# Crossover from Poole to Poole–Frenkel emission in a trap-rich nitride

## Question

A model PECVD nitride layer has a mean trap spacing of 6 nm. Its relative permittivity for electron escape is assumed to be 4. Each trap carries the charge $+q$ when empty and is neutral when it holds an electron. An electron leaves one trap towards an empty neighbour at distance $a$.

Show by two independent methods that the barrier lowering changes from a law linear in the field $F$ to a law in $\sqrt F$ at

$$F_c=\frac{q}{\pi\varepsilon a^2},$$

evaluate $F_c$, and state what each method assumes.

## Conventions

- $q>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$.
- The emitting trap is at $x=0$ and the neighbour at $x=a$. The field has magnitude $F\ge 0$ and pushes the electron towards $+x$, so its potential energy is $-qFx$.
- The Coulomb energy of the electron at distance $r$ from an empty trap is $-K/r$, with $K=q^2/(4\pi\varepsilon)$.
- $E_t$ is the depth of an isolated trap at zero field. The barrier is $\Phi=E_t-W$, where $W$ is the lowering. $E_t$ is taken to exceed every $W$ used here.
- The forward emission rate is proportional to $e^{-\Phi/k_BT}$, with a prefactor independent of $F$.

With these conventions, a lowering linear in $F$ makes the logarithm of the rate linear in $F$ (Poole). A lowering proportional to $\sqrt F$ makes it linear in $\sqrt F$ (Poole–Frenkel).

## Solution 1: force balance with the nearest trap

**Potential.** Let the electron feel the Coulomb attraction of the nearer trap alone:

$$V(x)=\begin{cases}-\dfrac{K}{x}-qFx, & 0<x\le a/2,\\ -\dfrac{K}{a-x}-qFx, & a/2\le x<a.\end{cases}$$

The two branches agree at $x=a/2$, so $V$ is continuous.

**Where the top lies.** In the right half,

$$V'(x)=-\frac{K}{(a-x)^2}-qF<0,$$

so the energy falls all the way from the midpoint to the neighbour. The maximum therefore lies in the left half or at the midpoint. In the left half,

$$V'(x)=\frac{K}{x^2}-qF,$$

which is positive for $x<x_0$ and negative for $x>x_0$, where

$$x_0=\sqrt{\frac{K}{qF}}=\sqrt{\frac{q}{4\pi\varepsilon F}}.$$

This $x_0$ is the saddle of an isolated trap. There are two cases.

**Case $x_0\ge a/2$ (low field).** The energy rises up to the midpoint and falls beyond it. The top is at $x=a/2$. The neighbour's potential does not act at $x=0$ in this model, so the trap level stays at $-E_t$ and $W=-V(a/2)$:

$$W=\frac{2K}{a}+\frac{qFa}{2}.$$

The field-dependent part is $qFa/2$, which is the Poole law.

**Case $x_0\le a/2$ (high field).** The top is at $x_0$, and

$$W=\frac{K}{x_0}+qFx_0=2\sqrt{KqF}=\sqrt{\frac{q^3F}{\pi\varepsilon}}.$$

This is the Poole–Frenkel law.

**Crossover.** The cases meet when the isolated-trap saddle reaches the midpoint:

$$\sqrt{\frac{q}{4\pi\varepsilon F_c}}=\frac a2
\quad\Longrightarrow\quad
\boxed{F_c=\frac{q}{\pi\varepsilon a^2}}.$$

**Check of the join.** From $K=q^2/(4\pi\varepsilon)$ it follows that $qF_c=\frac{4K}{a^2}$. At this field the low-field expression gives $\frac{2K}{a}+\frac{2K}{a}=\frac{4K}{a}$, and the high-field expression gives $2\sqrt{KqF_c}=\frac{4K}{a}$. The slopes $dW/dF$ are $qa/2$ and $\sqrt{Kq/F_c}=qa/2$. The lowering and its slope are both continuous.

## Solution 2: bounds on the energy of two superposed traps

This method keeps the attraction of both traps at every point. It finds the two limiting laws from inequalities, without locating the saddle.

**Scaled problem.** Put $u=x/a$ and $f=qFa^2/K$. The potential energy on the line is

$$V=-\frac Ka\left[\frac1u+\frac1{1-u}+fu\right],\qquad 0<u<1.$$

Its maximum is $-(K/a)\,d(f)$, with

$$d(f)=\min_{0<u<1}\left[\frac1u+\frac1{1-u}+fu\right].$$

The neighbour also shifts the level of the emitting trap by its potential energy at $x=0$, which is $-K/a$. The electron therefore starts at $-E_t-K/a$, and

$$\Phi=-\frac Ka d(f)+E_t+\frac Ka,\qquad W=\frac Ka\,[d(f)-1].$$

**Low-field law.** Choosing $u=1/2$ gives an upper bound on the minimum:

$$d(f)\le 4+\frac f2.$$

For a lower bound, write $u=\tfrac12+v$. Then

$$\frac1u+\frac1{1-u}=\frac{4}{1-4v^2}\ge 4+16v^2.$$

Since $16v^2+fv=16\left(v+\tfrac{f}{32}\right)^2-\tfrac{f^2}{64}$,

$$d(f)\ge 4+\frac f2-\frac{f^2}{64}.$$

The two bounds differ by a term of second order in $f$. To first order in the field,

$$W_P=\frac Ka\left(3+\frac f2\right)=\frac{3K}{a}+\frac{qFa}{2}.$$

**High-field law.** The inequality of arithmetic and geometric means gives $1/u+fu\ge2\sqrt f$, and $1/(1-u)\ge1$ on the interval. Hence

$$d(f)\ge 1+2\sqrt f.$$

For $f>1$ the choice $u=1/\sqrt f$ gives

$$d(f)\le 2\sqrt f+\frac{1}{1-1/\sqrt f}=1+2\sqrt f+\frac{1}{\sqrt f-1}.$$

The last term tends to zero as $f\to\infty$. The limiting law is

$$W_{PF}=\frac{2K}{a}\sqrt f=2\sqrt{KqF}.$$

**Crossover.** Subtract the two laws and complete the square:

$$\frac{a}{K}\,(W_P-W_{PF})=3+\frac f2-2\sqrt f=\frac12\left(\sqrt f-2\right)^2+1.$$

The right side is at least 1, so the two curves do not intersect. The crossover is defined here as the field at which they come closest. This requires $\sqrt f=2$, so $f=4$ and

$$F_c=\frac{4K}{qa^2}=\frac{4}{qa^2}\,\frac{q^2}{4\pi\varepsilon}
\quad\Longrightarrow\quad
\boxed{F_c=\frac{q}{\pi\varepsilon a^2}}.$$

At the closest approach the derivative of the gap is zero, so the two laws have equal slopes $dW/dF$. Below $F_c$ the Poole law has the smaller slope, and above $F_c$ the Poole–Frenkel law has it.

**Lowering at the crossover.** The bounds $1+2\sqrt f\le d(f)\le4+f/2$ hold at every $f>0$. At $f=4$ they give

$$\frac{4K}{a}\le W(F_c)\le\frac{5K}{a}.$$

## Numerical answer

For $a=$ 6 nm and the assumed relative permittivity of 4:

- The crossover field is $F_c=$ 4.00 × 10⁵ V/cm.
- The energy unit is $K/a=$ 60.0 meV.
- The Poole–Frenkel lowering at $F_c$ is $\frac{4K}{a}=$ 240 meV.

These values belong to the model layer, because they rest on the assumed permittivity.

For the superposed potential the saddle satisfies

$$\frac1{u^2}-\frac1{(1-u)^2}=f.$$

The bracket minimised in Solution 2 is strictly convex on $0<u<1$ and diverges at both ends, so this equation has one root there. Solving it at three fields gives the comparison below.

| $F/F_c$ | $x/a$ at the top, nearest trap | $W$, nearest trap (meV) | $x/a$ at the top, both traps | $W$, both traps (meV) |
|---|---|---|---|---|
| 1/4 | 1/2 | 150 | 0.469 | 209 |
| 1 | 1/2 | 240 | 0.387 | 286 |
| 4 | 1/4 | 480 | 0.238 | 499 |

In the nearest-trap model the top stays at the midpoint up to $F_c$ and moves towards the emitting trap above it. With both traps it moves continuously towards the emitting trap, and $F_c$ marks the centre of a gradual change in the sense of closest approach.

The closest approach of the two limiting laws in Solution 2 is plotted here as lowering against $F/F_c$, together with the full $W$ for both traps, at $a=$ 6 nm and $\varepsilon_r=$ 4. The full curve starts along the Poole line and bends towards the Poole–Frenkel curve, staying between the two. The gap between the laws is smallest at $F_c$, where it is 60.0 meV.

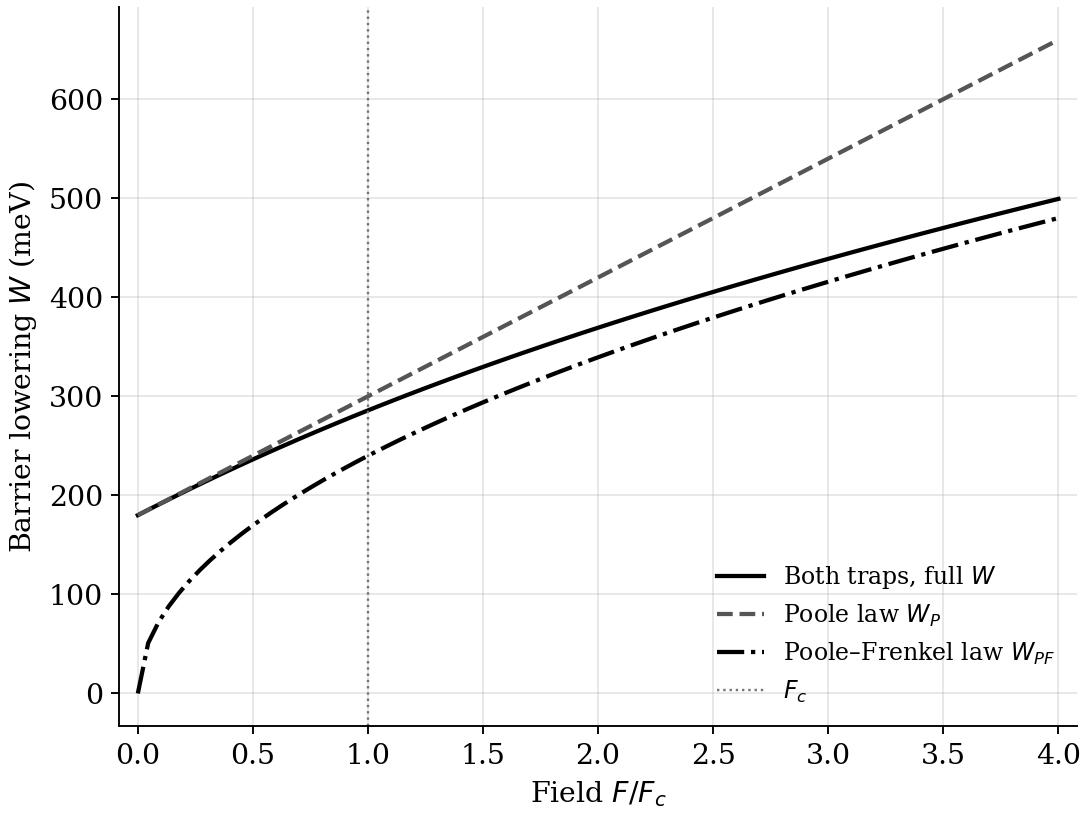

**A factor of four to avoid.** Setting $qFa/2$ equal to $2\sqrt{KqF}$ gives $F=\frac{16K}{qa^2}=4F_c$. That step omits the field-independent lowering due to the neighbour, $\frac{2K}{a}$ in Solution 1 and $\frac{3K}{a}$ in Solution 2. With this term retained, the nearest-trap laws touch at $F_c$ and the superposed laws come closest at $F_c$.

**Dependence on spacing.** At fixed $\varepsilon$, $F_c\propto a^{-2}$. Halving the trap spacing multiplies the crossover field by four.

## What each route assumes

**Both routes** assume:

- point-like Coulomb centres of charge $+q$ when empty, in a uniform dielectric;
- an empty neighbour at the mean spacing, with the field parallel to the line joining the traps;
- motion along that line and thermal emission over the top of the barrier, without tunnelling;
- no other charges near the pair.

**Solution 1** also assumes that the electron feels the nearer trap alone, so the potential has a kink at the midpoint and the trap level is not shifted by the neighbour. Its crossover is the field at which the barrier top leaves the midpoint. Within this model the two laws hold on their whole ranges, $F\le F_c$ and $F\ge F_c$.

**Solution 2** also assumes that the two Coulomb potentials add everywhere and that the neighbour shifts the trap level by its potential at the trap site. Its two laws are limits for $f\to0$ and $f\to\infty$. Its crossover is the field of closest approach of these limiting laws, which is equally the field at which their slopes agree.